# Margin comments on the flat-focus separation of a doubly exposed via

*Two equal incoherent exposures of an isolated, pinhole-like contact give a central dose with zero curvature at mid-focus when their foci lie 1.66 $\lambda/\mathrm{NA}^2$ apart in air.* This statement holds under the paraxial premises set out below. The setting is a via printed with KrF light of wavelength $\lambda$ = 248 nm at numerical aperture NA = 0.55.

**On "isolated" and "pinhole-like".** Take a scalar field, an aberration-free lens with a circular pupil, and a single mask opening whose angular spectrum is constant. Tilting the illuminating wave shifts this spectrum, which leaves a constant unchanged. Every source point then gives the same image, so on-axis and off-axis illumination share one focus response. The resist is taken as a thin, non-reflecting layer. Its position $z$ along the axis is measured in air, and best focus lies at $z_0$.

**On the axial response.** Relative to the axial wave, a plane wave at angle $\theta$ has the phase $(2\pi/\lambda)(z-z_0)(\cos\theta-1)$. Write $\sin\theta=\mathrm{NA}\,\rho$, with pupil radius $0\le\rho\le1$. The paraxial model replaces $\cos\theta-1$ by $-\mathrm{NA}^2\rho^2/2$ and gives equal amplitudes to equal pupil areas. With $t=\rho^2$, the amplitude at the centre of the image, normalised to its value at best focus, is

$$U=\int_0^1 e^{-2iXt}\,dt=e^{-iX}\frac{\sin X}{X},\qquad X=\kappa\,(z-z_0).$$

The axial scale $\kappa$ of this model is

$$\kappa_{\rm p}=\frac{\pi\,\mathrm{NA}^2}{2\lambda},$$

and the central intensity is $f(X)=|U|^2=(\sin X/X)^2$.

**On "equal" and "incoherent".** The exposures follow one another, and the resist is taken to respond to the sum of their doses. Each carries half the total dose, at the settings $z_0\pm s/2$. A height error $\zeta$ of the wafer adds to both settings. With $x=\kappa\zeta$ and $a=\kappa s/2$, the central dose per unit total dose is

$$F(x)=\tfrac12\left[f(x+a)+f(x-a)\right].$$

Since $f$ is even, the odd powers of $x$ cancel:

$$F(x)=f(a)+\tfrac12 f''(a)\,x^2+\tfrac1{24}f''''(a)\,x^4+\dots$$

The slope at mid-focus vanishes for any separation. The curvature vanishes when $f''(a)=0$, that is, when each exposure sits at an inflection of $f$.

**On which inflection.** Differentiating $f=(1-\cos2X)/(2X^2)$ twice gives

$$f''(X)=\frac{(2X^2-3)\cos2X-4X\sin2X+3}{X^4}.$$

To locate its first zero, write $|U|^2$ as a double integral over $t$ and $t'$ and put $u=|t-t'|$:

$$f=2\int_0^1(1-u)\cos(2Xu)\,du,\qquad f'''=16\int_0^1u^3(1-u)\sin(2Xu)\,du.$$

The last integrand is positive inside the interval for $0<X\le\pi/2$. Hence $f''$ rises monotonically from $-2/3$ at the origin to $8(12-\pi^2)/\pi^4>0$ at $\pi/2$ and has one zero between, at $X_*$ = 1.303. Each exposure is displaced from mid-focus by $X_*/\kappa$, so the separation is

$$s=\frac{2X_*}{\kappa}.$$

With $\kappa=\kappa_{\rm p}$ this becomes $s_{\rm p}=(4X_*/\pi)\,\lambda/\mathrm{NA}^2$, where $4X_*/\pi$ = 1.659.

**On "flat".** The fourth derivative $f''''(X_*)$ = −0.287 is negative, so mid-focus is a maximum with a quartic top. Its height is $f(X_*)$ = 0.548, and reaching a given central dose takes 1.83 times the dose of a single focused exposure. Define the depth of focus by a loss of 10 % from the respective peak. A single exposure reaches this loss at $|X|$ = 0.559, and the flat pair at $|x|$ = 1.57. The depth grows by a factor of 2.80, whatever the value of $\kappa$.

**On the factor $\mathrm{NA}^2$.** The shape $f$ follows from a phase that is linear in a uniformly weighted variable $t$. Consider a second scalar model, which keeps $\cos\theta$ unexpanded and gives equal amplitudes to equal solid angles up to $\theta_m=\arcsin\mathrm{NA}$. The variable $t=(1-\cos\theta)/(1-\cos\theta_m)$ is then uniformly weighted, and the same integral for $U$ results with

$$\kappa_{\rm s}=\frac{\pi(1-\cos\theta_m)}{\lambda}=\frac{2\,\kappa_{\rm p}}{1+\cos\theta_m}.$$

The two models share $X_*$ and differ in the scale that converts it to a length. In the inverse problem $\kappa$ is therefore left unknown.

**The readings.** Let the via open when its central dose reaches a fixed threshold. The dose that opens it in a single exposure is then

$$E(z)=\frac{E_0}{f\big(\kappa(z-z_0)\big)},$$

where $E_0$ is the opening dose at best focus. The following readings are made for the exercise and rounded to whole units.

| $j$ | Focus setting $z_j$ (nm) | Opening dose $E_j$ (mJ/cm²) |
|---|---|---|
| 1 | -800 | 149 |
| 2 | -400 | 58 |
| 3 | 0 | 43 |
| 4 | 400 | 48 |
| 5 | 800 | 99 |

Each dose has a relative standard error $\sigma_E$ = 2 %, rounding included, and each focus setting has a standard error $\sigma_z$ = 10 nm. These errors are independent and have zero mean. All five settings are taken to lie in the central lobe, $|X|<\pi$. The unknowns are $E_0$, $z_0$ and $\kappa$, from which the two foci and the dose of the flat pair follow.

**A first estimate.** Taking logarithms turns relative dose errors into additive ones:

$$\ln\frac{E}{E_0}=g(X),\qquad g=-2\ln\frac{\sin X}{X},\qquad g'=2\left(\frac1X-\cot X\right).$$

To lowest order $g=X^2/3$. A parabola through the three central readings, spaced by $h$ = 400 nm, has the second difference $D=\ln(E_2E_4/E_3^2)=2\kappa^2h^2/3$. Its first difference is $\ln(E_2/E_4)=4\kappa^2hz_0/3$. The starting values are thus

$$\kappa\approx\frac1h\sqrt{\frac{3D}{2}},\qquad z_0\approx\frac{h}{2D}\ln\frac{E_2}{E_4},$$

or 0.00196 nm⁻¹ and 92 nm, together with $E_0\approx E_3$.

**The fit.** Minimise the unweighted sum of squares of the residuals $r_j=\ln(E_j/E_0)-g(X_j)$, where $X_j=\kappa(z_j-z_0)$. A small parameter change $\delta p=(\delta E_0/E_0,\ \delta z_0,\ \delta\kappa/\kappa)^{\mathsf T}$ changes the modelled values of $\ln E$ by $J\,\delta p$. Row $j$ of the matrix $J$ is

$$\big(1,\ \ -\kappa\,g'(X_j),\ \ X_j\,g'(X_j)\big).$$

Minimising $|r-J\,\delta p|^2$ gives the Gauss–Newton step

$$\delta p=G\,r,\qquad G=(J^{\mathsf T}J)^{-1}J^{\mathsf T}.$$

Five steps, with $J$ recomputed each time, converge to $E_0$ = 41.7 mJ/cm², $z_0$ = 70 nm and $\kappa$ = 0.00210 nm⁻¹. The fitted $X_j$, listed below, lie in the central lobe as required.

**How the errors carry through.** Suppose that reading $j$ has a relative dose error $\epsilon_j$ and was taken at $z_j+\delta z_j$. To first order, $\ln E_j$ is displaced by

$$e_j=\epsilon_j+\kappa\,g'(X_j)\,\delta z_j,$$

whose variance is

$$\sigma_j^2=\sigma_E^2+\kappa^2g'(X_j)^2\sigma_z^2.$$

The fit responds with $\delta p=Ge$. With $\Sigma=\mathrm{diag}(\sigma_j^2)$ and $G$ evaluated at the fitted parameters, the covariance of the parameters is

$$C=\langle\delta p\,\delta p^{\mathsf T}\rangle=G\,\Sigma\,G^{\mathsf T}.$$

Because $X_*$ is a pure number, $\delta s/s=-\delta\kappa/\kappa$, and therefore

$$\left(\frac{\sigma_s}{s}\right)^2=C_{33}=\sum_jG_{3j}^2\,\sigma_j^2.$$

| $j$ | $X_j$ | $r_j$ (%) | $\sigma_j$ (%) | $G_{3j}$ |
|---|---|---|---|---|
| 1 | -1.828 | -0.02 | 3.9 | 0.227 |
| 2 | -0.987 | -0.67 | 2.5 | -0.138 |
| 3 | -0.147 | 2.31 | 2.0 | -0.221 |
| 4 | 0.694 | -2.28 | 2.2 | -0.114 |
| 5 | 1.534 | 0.66 | 3.3 | 0.246 |

The signs of $G_{3j}$ show that $\kappa$ is found by comparing the two outer readings with the three inner ones. Dose errors contribute 0.88 % to $\sigma_s/s$ and focus errors 1.0 %, which add in quadrature to 1.4 %. The standard errors of $E_0$ and $z_0$ are 0.6 mJ/cm² and 8 nm.

The residuals left by the fit are $r=(\mathbb 1-JG)\,e$. The matrix $\mathbb 1-JG$ is a symmetric projector, so $\langle|r|^2\rangle=\mathrm{tr}[(\mathbb 1-JG)\Sigma]$. This predicts a root-mean-square residual of 1.5 %, and the readings give 1.5 %.

**On errors common to all readings.** Since $GJ=\mathbb 1$, an error pattern proportional to one column of $J$ moves that column's parameter and leaves the other two fixed. A common dose calibration factor thus goes into $E_0$, and a common focus offset goes into $z_0$. Neither changes $s$.

A stage that travels $1+\eta$ times its nominal distance gives $e_j=\eta\,\kappa z_j\,g'(X_j)$. This is $\eta$ times the third column minus $\eta z_0$ times the second, so $\delta\kappa/\kappa=\eta$ and the inferred separation has the relative error $-\eta$. If the same stage then sets the two foci, its excess travel cancels this error to first order.

**On how far to defocus.** The propagation has a closed form for three readings, taken at $z_0$ and $z_0\pm d$. Put $H=\kappa d$, and let $Q$ be the mean of the two outer values of $\ln E$ minus the central one. Then $Q=g(H)$, and a shift of $z_0$ drops out to first order because $g'$ is odd. From $\delta Q=Hg'(H)\,\delta\kappa/\kappa$ and the variance $\tfrac32\sigma_E^2+\tfrac12\kappa^2g'(H)^2\sigma_z^2$ of $Q$,

$$\left(\frac{\sigma_s}{s}\right)^2=\frac{3\,\sigma_E^2}{2H^2g'(H)^2}+\frac{\sigma_z^2}{2d^2}.$$

For small $H$, $Hg'(H)\approx2H^2/3$, so the dose term grows as $d^{-4}$ and the focus term as $d^{-2}$ when the readings close in on best focus. With the fitted $\kappa$, the relative error is 5.3 % for $d=h$ and 1.4 % for $d=2h$.

**The inferred double exposure.** The readings give a separation of

$s$ = (1240 ± 17) nm, or (1.51 ± 0.02) $\lambda/\mathrm{NA}^2$.

The two foci $z_\pm=z_0\pm s/2$ have the errors $\delta z_0\mp(s/2)\,\delta\kappa/\kappa$ and hence the variances

$$\sigma_\pm^2=C_{22}+\tfrac14s^2C_{33}\mp s\,C_{23}.$$

They lie at $z_-$ = (-550 ± 10) nm and $z_+$ = (690 ± 12) nm. The total dose that opens the via at mid-focus is $E_0/f(X_*)$ = (76.2 ± 1.2) mJ/cm². The depth of focus rises from 532 nm to 1491 nm, both with the relative error of $\kappa$.

At the stated wavelength and aperture the paraxial model gives $s_{\rm p}$ = 1360 nm, which lies 7.2 standard errors above the inferred value. The solid-angle model gives $2X_*/\kappa_{\rm s}$ = 1248 nm, within one standard error of it. Of the two scales, these readings select $\kappa_{\rm s}$.

**On missing the separation.** Let the separation that is set be $1+\nu$ times the flat one, so that $a=X_*(1+\nu)$. To first order in $\nu$,

$$\frac{F''(0)}{F(0)}=\frac{X_*f'''(X_*)}{f(X_*)}\,\nu,$$

with a coefficient of 1.68. For $|\nu|=\sigma_s/s$, the remaining curvature is 3.4 % of the magnitude $2/3$ that belongs to a single exposure.

A slightly short separation leaves a maximum at mid-focus. A slightly long one makes a dip there, between two maxima which the quartic expansion places at $x^2=-6f''(a)/f''''(a)$. To leading order in $\nu$, their relative height above the centre is

$$\frac{F_{\max}-F(0)}{F(0)}=\frac{3\,[X_*f'''(X_*)]^2}{2f(X_*)\,|f''''(X_*)|}\,\nu^2.$$

The coefficient is 8.09, so one standard error gives a ripple of 0.15 %. Applying the paraxial separation to the fitted response means $\nu$ = 9.7 %, for which the unexpanded $F$ has a ripple of 6.0 %.

The plot below shows the central dose against the height error $\zeta$ for the fitted $\kappa$ = 0.00210 nm⁻¹, with each curve divided by its value at $\zeta=0$. A single exposure stays within a loss of 10 % over 532 nm, and the flat pair at $s$ = 1240 nm does so over 1491 nm. At the longer paraxial separation $s_{\rm p}$ = 1360 nm, the flat top splits into two maxima with a dip between them.

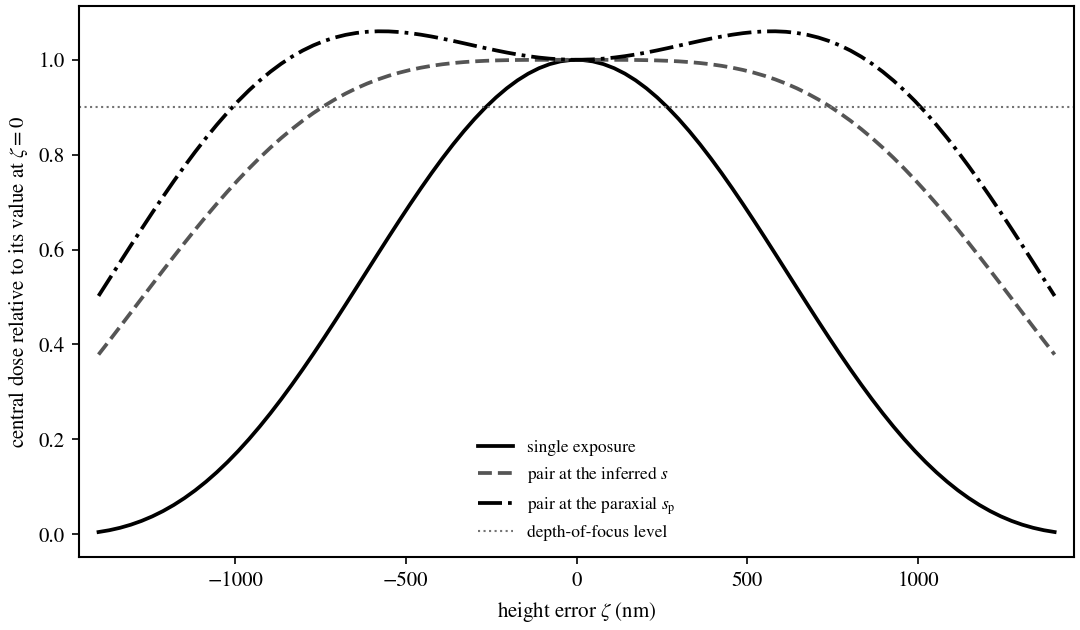

**On missing the balance.** Give the terms $f(x\pm a)$ the weights $(1\pm\beta)/2$. At mid-focus the curvature is still $f''(a)$, while the slope becomes $\beta f'(a)$. At $a=X_*$ the curvature therefore remains zero, and the relative slope $F'(0)/F(0)$ is −0.986 $\beta$. To first order, a dose imbalance tilts the flat top and a separation error bends it.